\section{Premises and conventions}

A rigid molecule moves by translating its centre of mass and turning about it. We derive a time step for this motion, called NO\_SQUISH, from three premises.

\begin{enumerate}
\item Each molecule is a classical rigid body of mass $M$ with positive principal moments of inertia $I_1,I_2,I_3$. Its right-handed body frame has its origin at the centre of mass $\mathbf r$ and its unit vectors $\mathbf e_k$ along the principal axes. Atom $a$ has the fixed body-frame position $\mathbf d_a$.
\item The potential energy $U$ is a smooth function of the atomic positions of all molecules and does not depend on velocities or time.
\item No thermostat acts, and conservation statements refer to arithmetic without rounding.
\end{enumerate}

Formulas are written for one molecule. In a liquid the kinetic terms are summed over molecules, and each update is applied to all of them. The indices $j,k,l$ run from 1 to 3, $\delta_{jk}$ is the Kronecker symbol and $\epsilon_{jkl}$ the Levi-Civita symbol.

\section{Quaternions as four-component vectors}

A quaternion $a=(a_0,\mathbf a)$ is a column of four real numbers, with the ordinary scalar product $a\cdot b=a^Tb$. We use Hamilton's associative product
\begin{equation}
a\otimes b=\bigl(a_0b_0-\mathbf a\cdot\mathbf b,\;a_0\mathbf b+b_0\mathbf a+\mathbf a\times\mathbf b\bigr).
\label{eq:product}
\end{equation}
The conjugate $a^*=(a_0,-\mathbf a)$ obeys $(a\otimes b)^*=b^*\otimes a^*$ and $a\otimes a^*=a^*\otimes a=(|a|^2,\mathbf 0)$. A nonzero quaternion $q$, with direction $u=q/|q|$, defines the rotation matrix $A$ from the body frame to the laboratory frame through
\begin{equation}
(0,A\mathbf d)=u\otimes(0,\mathbf d)\otimes u^*.
\label{eq:rotation}
\end{equation}
For $u=(\cos\frac{\theta}{2},\mathbf n\sin\frac{\theta}{2})$ this is the right-handed rotation by $\theta$ about the unit vector $\mathbf n$. Atom $a$ lies at $\mathbf r+A\mathbf d_a$, so $U$ does not depend on the length $|q|$.

Define three $4\times4$ matrices by $P_kq=q\otimes(0,\mathbf e_k)$. Equation~\eqref{eq:product} gives
\begin{equation}
\begin{aligned}
P_1q&=(-q_1,\;q_0,\;q_3,\;-q_2),\\
P_2q&=(-q_2,\;-q_3,\;q_0,\;q_1),\\
P_3q&=(-q_3,\;q_2,\;-q_1,\;q_0).
\end{aligned}
\end{equation}
Reading off the matrix elements and applying two of the matrices in succession shows that
\begin{equation}
P_k^T=-P_k,\qquad P_jP_k=-\delta_{jk}\mathbf 1-\sum_l\epsilon_{jkl}P_l,
\label{eq:algebra}
\end{equation}
where $\mathbf 1$ is the unit matrix. In particular $P_k^2=-\mathbf 1$.

Let $S(q)$ be the matrix with columns $q,P_1q,P_2q,P_3q$. Then $S(q)b=q\otimes b$ and $S(q)^Tb=q^*\otimes b$. Antisymmetry gives $q\cdot P_kq=0$, and Eq.~\eqref{eq:algebra} then gives $(P_jq)\cdot(P_kq)=\delta_{jk}|q|^2$. The columns are therefore orthogonal and of equal length:
\begin{equation}
S(q)^TS(q)=|q|^2\,\mathbf 1.
\label{eq:orthogonal}
\end{equation}

\section{Angular velocity and torque}

Because $|u|=1$, the scalar part $u\cdot\dot u$ of $u^*\otimes\dot u$ vanishes, and we can write $\dot u=\frac12u\otimes(0,\boldsymbol\omega)$. Differentiating Eq.~\eqref{eq:rotation} gives $\dot A\mathbf d=A(\boldsymbol\omega\times\mathbf d)$, which identifies $\boldsymbol\omega$ as the angular velocity in the body frame. Including a possible change of length in $q=|q|u$, we have
\begin{equation}
\dot q=\tfrac12S(q)\,(\omega_0,\boldsymbol\omega),\qquad
(\omega_0,\boldsymbol\omega)=\frac{2S(q)^T\dot q}{|q|^2},
\label{eq:kinematics}
\end{equation}
with $\omega_0=\mathrm d\ln|q|^2/\mathrm dt$. The second form follows from Eq.~\eqref{eq:orthogonal}.

Let $\mathbf f_a$ be the laboratory-frame force on atom $a$. A small body-frame rotation $\mathrm d\boldsymbol\theta$ moves that atom by $A(\mathrm d\boldsymbol\theta\times\mathbf d_a)$. The energy changes by $\mathrm dU=-\boldsymbol\tau\cdot\mathrm d\boldsymbol\theta$, where $\boldsymbol\tau=\sum_a\mathbf d_a\times A^T\mathbf f_a$ is the body-frame torque. Equation~\eqref{eq:kinematics} gives $\mathrm d\theta_k=2(P_kq)\cdot\mathrm dq/|q|^2$, so the force on the quaternion is
\begin{equation}
-\frac{\partial U}{\partial q}=\frac{2}{|q|^2}\sum_k\tau_kP_kq=\frac{2}{|q|^2}S(q)\,(0,\boldsymbol\tau).
\label{eq:force}
\end{equation}

\section{The Hamiltonian}

The rotational kinetic energy $\frac12\sum_kI_k\omega_k^2$ contains three velocities, whereas $q$ has four components. To make the relation between velocities and momenta invertible, we give the length of $q$ an auxiliary inertia $I_0>0$ and take the Lagrangian
\begin{equation}
\Lambda=\tfrac12M|\dot{\mathbf r}|^2+\tfrac12I_0\omega_0^2+\tfrac12\sum_kI_k\omega_k^2-U.
\end{equation}
Neither $\boldsymbol\omega$ nor $U$ depends on $|q|$. The added term thus describes a free coordinate, $\ln|q|^2$, which moves at constant velocity $\omega_0$ and leaves the physical motion unaffected.

The momentum conjugate to $\mathbf r$ is $\boldsymbol\Pi=M\dot{\mathbf r}$. With the body-frame angular momentum $L_k=I_k\omega_k$, the chain rule and Eq.~\eqref{eq:kinematics} give the momentum conjugate to $q$:
\begin{equation}
p=\frac{\partial\Lambda}{\partial\dot q}=\frac{2}{|q|^2}S(q)\,(I_0\omega_0,\mathbf L).
\end{equation}
Multiplying by $S(q)^T$ inverts this relation:
\begin{equation}
I_0\omega_0=\tfrac12\,p\cdot q,\qquad L_k=\tfrac12\,p^TP_kq.
\label{eq:L}
\end{equation}
The kinetic energy is a quadratic form in the velocities, so the Hamiltonian is kinetic plus potential energy, expressed in momenta. Each rotational term becomes $L_k^2/(2I_k)$, and the auxiliary term becomes $(p\cdot q)^2/(8I_0)$.

Now choose initial conditions with
\begin{equation}
|q|=1,\qquad p\cdot q=0.
\label{eq:constraints}
\end{equation}
Then $\omega_0$ starts at zero and stays there, so both conditions persist. On these states the auxiliary term and its gradient vanish, and deleting the term changes no trajectory. What remains is
\begin{equation}
\begin{gathered}
H=\frac{|\boldsymbol\Pi|^2}{2M}+K+U,\qquad K=\sum_kH_k,\\
H_k=\frac{(p^TP_kq)^2}{8I_k},\qquad p=2S(q)\,(0,I_1\omega_1,I_2\omega_2,I_3\omega_3).
\end{gathered}
\label{eq:H}
\end{equation}

To recover the equations of motion for $\mathbf L$, use the Poisson bracket $\{f,g\}=\partial_qf\cdot\partial_pg-\partial_pf\cdot\partial_qg$, for which $\dot f=\{f,H\}$ for any function $f(q,p)$. Equations~\eqref{eq:L} and \eqref{eq:algebra} give
\begin{equation}
\{L_j,L_k\}=\tfrac14\,p^T(P_jP_k-P_kP_j)q=-\sum_l\epsilon_{jkl}L_l,
\label{eq:bracket}
\end{equation}
and Eq.~\eqref{eq:force} gives $\{L_j,U\}=\tau_j$. Hence
\begin{equation}
\dot{\mathbf L}=\mathbf L\times\boldsymbol\omega+\boldsymbol\tau,
\label{eq:euler}
\end{equation}
which are Euler's equations for a rigid body.

\section{The exact sub-flows}

The flow of a Hamiltonian is the map that carries a state to the solution of Hamilton's equations a time $t$ later. A sub-flow is the flow of one piece of $H$ taken alone. For the piece $H_k$, define
\begin{equation}
z_k=\frac{p^TP_kq}{4I_k}=\frac{\omega_k}{2}.
\label{eq:z}
\end{equation}
Hamilton's equations, with no sum over $k$, are
\begin{equation}
\dot q=\frac{\partial H_k}{\partial p}=z_kP_kq,\qquad
\dot p=-\frac{\partial H_k}{\partial q}=-z_kP_k^Tp=z_kP_kp.
\end{equation}
They are nonlinear, because $z_k$ depends on $q$ and $p$. Along their solution, however,
\begin{equation}
4I_k\dot z_k=z_k\,p^TP_k^TP_kq+z_k\,p^TP_k^2q=z_k(p\cdot q-p\cdot q)=0.
\end{equation}
Thus $z_k$ keeps its initial value, and the equations become linear with constant coefficients. Their solution is multiplication by $\exp(z_ktP_k)$. Since $P_k^2=-\mathbf 1$, the even powers in the exponential series sum to a cosine and the odd powers to a sine. The sub-flow $\phi_k(t)$ is therefore
\begin{equation}
\begin{aligned}
q(t)&=\cos(z_kt)\,q+\sin(z_kt)\,P_kq,\\
p(t)&=\cos(z_kt)\,p+\sin(z_kt)\,P_kp,
\end{aligned}
\label{eq:subflow}
\end{equation}
exactly, for any $t$. It multiplies both $q$ and $p$ from the right by the unit quaternion $s=(\cos z_kt,\mathbf e_k\sin z_kt)$. The molecule turns about its body axis $k$ by the angle $2z_kt=\omega_kt$.

The matrix acting in Eq.~\eqref{eq:subflow} is orthogonal, because
\begin{equation}
\bigl(\mathbf 1\cos z_kt-P_k\sin z_kt\bigr)\bigl(\mathbf 1\cos z_kt+P_k\sin z_kt\bigr)=\mathbf 1.
\end{equation}
The same matrix acts on $q$ and on $p$, so $|q|$ and $p\cdot q$ are conserved.

The laboratory-frame angular momentum $\mathbf J=A\mathbf L$ is conserved as well. Equation~\eqref{eq:L} states that $q^*\otimes p=(p\cdot q,2\mathbf L)$, and Eq.~\eqref{eq:rotation} turns this into $p\otimes q^*=(p\cdot q,2\mathbf J)$. The sub-flow inserts the factor $s\otimes s^*=(1,\mathbf 0)$ between $p$ and $q^*$, which changes nothing. Hence $\mathbf J$ and $|\mathbf L|=|\mathbf J|$ are constant.

Two pieces of $H$ remain. The translational energy generates $\phi_T(t)$, which replaces $\mathbf r$ by $\mathbf r+t\boldsymbol\Pi/M$. The potential energy generates the kick $\phi_U(t)$, in which positions and orientations are fixed, so that the forces are constant:
\begin{equation}
\boldsymbol\Pi\to\boldsymbol\Pi+t\sum_a\mathbf f_a,\qquad
p\to p+\frac{2t}{|q|^2}S(q)\,(0,\boldsymbol\tau).
\end{equation}
The increment of $p$ is a combination of the vectors $P_kq$, each orthogonal to $q$. The kick therefore also conserves $|q|$ and $p\cdot q$.

\section{The symmetric time step}

For a time step $h$, define the rotational stage $R$ and the full NO\_SQUISH step $\Phi$, with maps acting from right to left:
\begin{equation}
\begin{aligned}
R(h)&=\phi_3(\tfrac h2)\,\phi_2(\tfrac h2)\,\phi_1(h)\,\phi_2(\tfrac h2)\,\phi_3(\tfrac h2),\\
\Phi(h)&=\phi_U(\tfrac h2)\,\phi_T(h)\,R(h)\,\phi_U(\tfrac h2).
\end{aligned}
\label{eq:step}
\end{equation}
Each rotational factor takes its $z_k$ from the state left by the preceding factor. The step has four properties.

\paragraph{Constraints.} Every factor conserves $|q|$ and $p\cdot q$. Equation~\eqref{eq:constraints} therefore holds after any number of steps of any size, without renormalising $q$.

\paragraph{Symplecticity.} List all coordinates first and all momenta second. A map is symplectic if its Jacobian matrix $D$ satisfies
\begin{equation}
D^T\Omega D=\Omega,\qquad
\Omega=\begin{pmatrix}0&\mathbf 1\\-\mathbf 1&0\end{pmatrix}.
\end{equation}
By Poincar\'e's theorem the flow of a smooth Hamiltonian is symplectic, and each factor in Eq.~\eqref{eq:step} is such a flow. Jacobians multiply under composition, and $(D_2D_1)^T\Omega D_2D_1=D_1^T\Omega D_1=\Omega$. Thus $\Phi$ is symplectic. Taking determinants gives $|\det D|=1$, so the step preserves phase-space volume.

\paragraph{Reversibility.} Let $\rho$ reverse all momenta. Every piece of $H$ is even in the momenta, so each sub-flow obeys $\rho\,\phi(t)\,\rho=\phi(-t)=\phi(t)^{-1}$. Inserting the identity $\rho\rho$ between the factors gives $\rho\,\Phi(h)\,\rho=\Phi(-h)$. The maps $\phi_T$ and $R$ commute because they act on different variables, so the sequence of factors reads the same in both directions. In $\Phi(-h)\Phi(h)$ the factors then cancel in pairs from the middle outwards, and
\begin{equation}
\rho\,\Phi(h)\,\rho=\Phi(-h)=\Phi(h)^{-1}.
\end{equation}
Taking a step, reversing the momenta and taking another step returns the starting state with reversed momenta.

\paragraph{Second order.} To first order in $h$, each factor adds its part of Hamilton's equations multiplied by its duration. The durations for each piece sum to $h$, so $\Phi(h)$ differs from the flow of $H$ by $ch^2+O(h^3)$, where $c$ depends on the state. Then $\Phi(-h)\Phi(h)$ differs from the identity by $2ch^2+O(h^3)$. This product is the identity, so $c=0$ and the error of one step is $O(h^3)$.

\section{The error for a spherical top}

For equal moments, $I_k=I$, we can find the error of $R$ explicitly. The energy $K=|\mathbf L|^2/(2I)$ is conserved by $R$ for any $h$, since each factor conserves $|\mathbf L|$. Also $\mathbf L\times\boldsymbol\omega=0$, so Eq.~\eqref{eq:euler} makes $\boldsymbol\omega$ constant under the flow of $K$. Equation~\eqref{eq:kinematics} then integrates to
\begin{equation}
q_K(h)=q\otimes\Bigl(\cos\frac{|\boldsymbol\omega|h}{2},\;\frac{\boldsymbol\omega}{|\boldsymbol\omega|}\sin\frac{|\boldsymbol\omega|h}{2}\Bigr).
\label{eq:free}
\end{equation}
Let $q_R$ be the orientation produced by $R(h)$ from the same state. We define the orientation error $\boldsymbol\eta$ as the rotation vector, angle times axis, of $q_K^*\otimes q_R$.

The symmetric Baker--Campbell--Hausdorff formula states that a half step of a smooth Hamiltonian $B$, a full step of another, $C$, and a second half step of $B$ equal, up to $O(h^5)$, the flow over time $h$ of
\begin{equation}
B+C+h^2\Bigl(\tfrac1{12}\{C,\{C,B\}\}-\tfrac1{24}\{B,\{B,C\}\}\Bigr).
\end{equation}
Apply it to the three inner factors of $R$, with $C=H_1$ and $B=H_2$. Equation~\eqref{eq:bracket} gives $\{H_1,H_2\}=-L_1L_2L_3/I^2$ and then
\begin{equation}
\begin{aligned}
\{H_1,\{H_1,H_2\}\}&=L_1^2(L_3^2-L_2^2)/I^3,\\
\{H_2,\{H_2,H_1\}\}&=L_2^2(L_3^2-L_1^2)/I^3.
\end{aligned}
\end{equation}
The two outer factors add no term of order $h^2$, because $\{H_3,H_1+H_2\}=\{H_3,K\}=0$. Up to $O(h^5)$, the stage $R(h)$ is thus the flow of $K+h^2G$, with
\begin{equation}
G=\frac{2L_1^2L_3^2-L_1^2L_2^2-L_2^2L_3^2}{24I^3}.
\end{equation}
Since $\mathbf L$ is constant under $K$, we have $\{G,K\}=0$, and the two flows commute. The stage is then the flow of $K$ for a time $h$, followed by the flow of $G$ for a parameter interval $h^3$. With $\mathbf g=\partial G/\partial\mathbf L$, the latter obeys $\dot q=\frac12\sum_kg_kP_kq$ and $\dot{\mathbf L}=\mathbf L\times\mathbf g$. Comparison with Eq.~\eqref{eq:kinematics} shows that it turns the molecule at the rate $\mathbf g$, so
\begin{equation}
\boldsymbol\eta=h^3\mathbf g+O(h^5),\qquad
\mathbf g=\frac1{12}\begin{pmatrix}\omega_1(2\omega_3^2-\omega_2^2)\\-\omega_2(\omega_1^2+\omega_3^2)\\\omega_3(2\omega_1^2-\omega_2^2)\end{pmatrix}.
\label{eq:error}
\end{equation}

In a classical liquid in canonical equilibrium at temperature $T$, the Maxwell distribution makes the $\omega_k$ independent Gaussian variables with zero mean and variance $\sigma^2=k_BT/I$, whatever the potential $U$. Using $\langle\omega_k^4\rangle=3\sigma^4$, the three components of $12\mathbf g$ have mean squares $11\sigma^6$, $8\sigma^6$ and $11\sigma^6$. To leading order in $h$, the root-mean-square error of one rotational stage is therefore
\begin{equation}
\eta_{\mathrm{rms}}=\sqrt{\frac{30}{144}}\,(\sigma h)^3=\sqrt{\frac5{24}}\,(\sigma h)^3.
\label{eq:rms}
\end{equation}

\section{Illustration: a model liquid of rigid CF$_4$}

Model CF$_4$ as a regular tetrahedron of point masses with carbon at the centre, an assumed bond length $d=0.13$~nm and a fluorine mass $m=18.998$~amu. The results below belong to this model. Place the fluorine atoms at $d/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Each has squared distance $2d^2/3$ from each body axis, and the products of inertia cancel in the sum. The molecule is a spherical top with
\begin{equation}
I=\tfrac83md^2=0.856\ \mathrm{amu\,nm^2}.
\end{equation}
At $T=150$~K, the thermal angular velocity is $\sigma=1.207$~rad/ps. A step $h=10$~fs gives $\sigma h=0.01207$.

Follow one molecule through the rotational stage, which does not involve $U$. After the first half kick, let it have $q=(1,0,0,0)$ and $\boldsymbol\omega=\sigma(1,1,1)$. Equation~\eqref{eq:H} gives $p=2I\sigma(0,1,1,1)$, and $K=\frac32k_BT=19.39$~meV equals the thermal mean. Applying Eqs.~\eqref{eq:z} and \eqref{eq:subflow} five times gives the following phases, and the angular velocities in rad/ps after each factor.

\begin{center}
\begin{tabular}{lcccc}
\hline
Factor & $z_kt$ (mrad) & $\omega_1$ & $\omega_2$ & $\omega_3$\\
\hline
start & & $1.2069272$ & $1.2069272$ & $1.2069272$\\
$\phi_3(h/2)$ & $3.0173$ & $1.2141885$ & $1.1996219$ & $1.2069272$\\
$\phi_2(h/2)$ & $2.9991$ & $1.2069274$ & $1.1996219$ & $1.2141882$\\
$\phi_1(h)$ & $6.0346$ & $1.2069274$ & $1.2141885$ & $1.1996216$\\
$\phi_2(h/2)$ & $3.0355$ & $1.1996224$ & $1.2141885$ & $1.2069266$\\
$\phi_3(h/2)$ & $3.0173$ & $1.2069277$ & $1.2069272$ & $1.2069266$\\
\hline
\end{tabular}
\end{center}

Each factor leaves its own component of $\boldsymbol\omega$ unchanged and rotates the other two. To leading order, the last row differs from the first by $h^3\boldsymbol\omega\times\mathbf g=\frac14\sigma(\sigma h)^3(1,0,-1)$. The final orientation is
\begin{equation}
q_R=(0.9999454,\;0.0060346,\;0.0060344,\;0.0060346).
\end{equation}
The final state has $|q|=1$, $p\cdot q=0$, the initial $\mathbf J$ and $K=19.39$~meV. Comparing $q_R$ with Eq.~\eqref{eq:free} gives
\begin{equation}
\boldsymbol\eta=(0.1465,\;-0.2930,\;0.1465)\ \mu\mathrm{rad}.
\end{equation}
Equation~\eqref{eq:error} predicts $(\sigma h)^3(1,-2,1)/12=(0.1465,\;-0.2930,\;0.1465)$~$\mu$rad, in agreement to within one per cent.

Over the thermal distribution of the model liquid, a rotational stage turns a molecule through a root-mean-square angle of $\sqrt3\,\sigma h=20.9$~mrad to leading order. By Eq.~\eqref{eq:rms}, it does so with a root-mean-square orientation error of $0.802$~$\mu$rad, and halving the time step divides this leading error by 8.

The orientation error falls as $h^3$ when the step is shortened, while the rotation angle $\sqrt3\,\sigma h$ falls only as $h$, so at $h=10$~fs the two lie more than four orders of magnitude apart. The figure shows this for the model liquid at $T=150$~K, where the error $|\boldsymbol\eta|$ computed from the five sub-flows for $\boldsymbol\omega=\sigma(1,1,1)$ follows the leading term $\sqrt6\,(\sigma h)^3/12$ of Eq.~\eqref{eq:error} as long as $\sigma h$ is small. The thermal error of Eq.~\eqref{eq:rms} runs parallel to that term, higher by a factor $\sqrt5$.

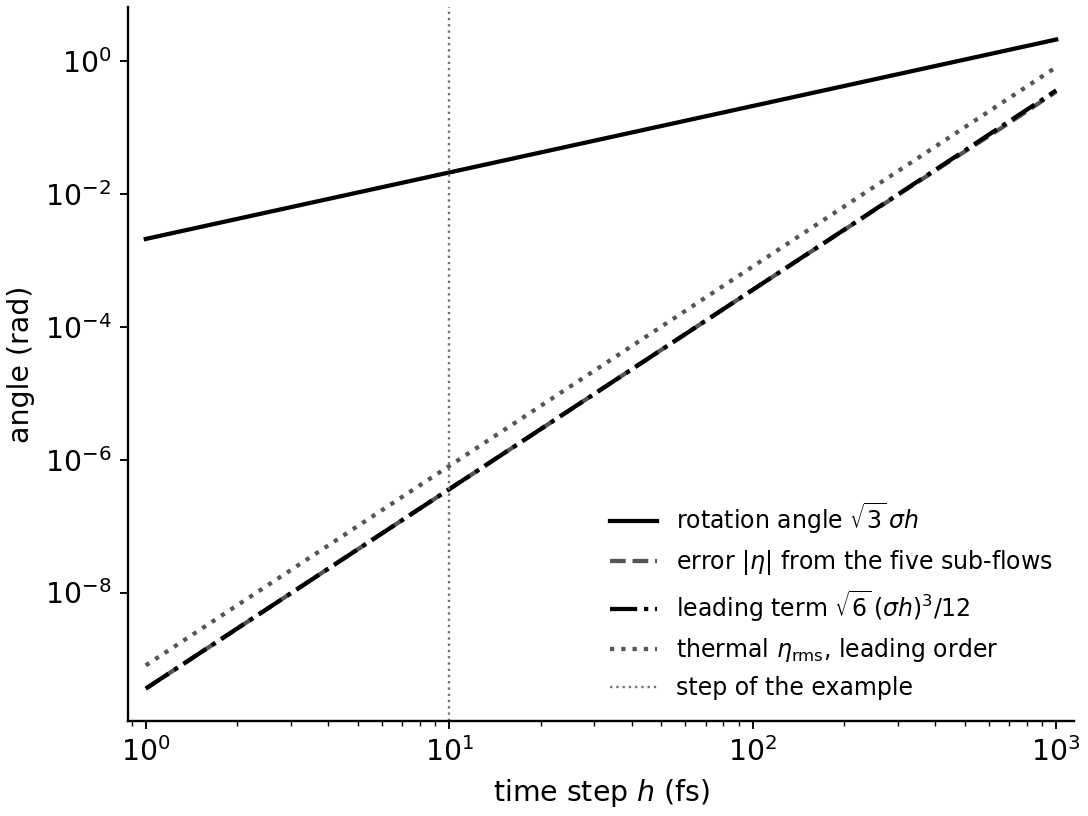

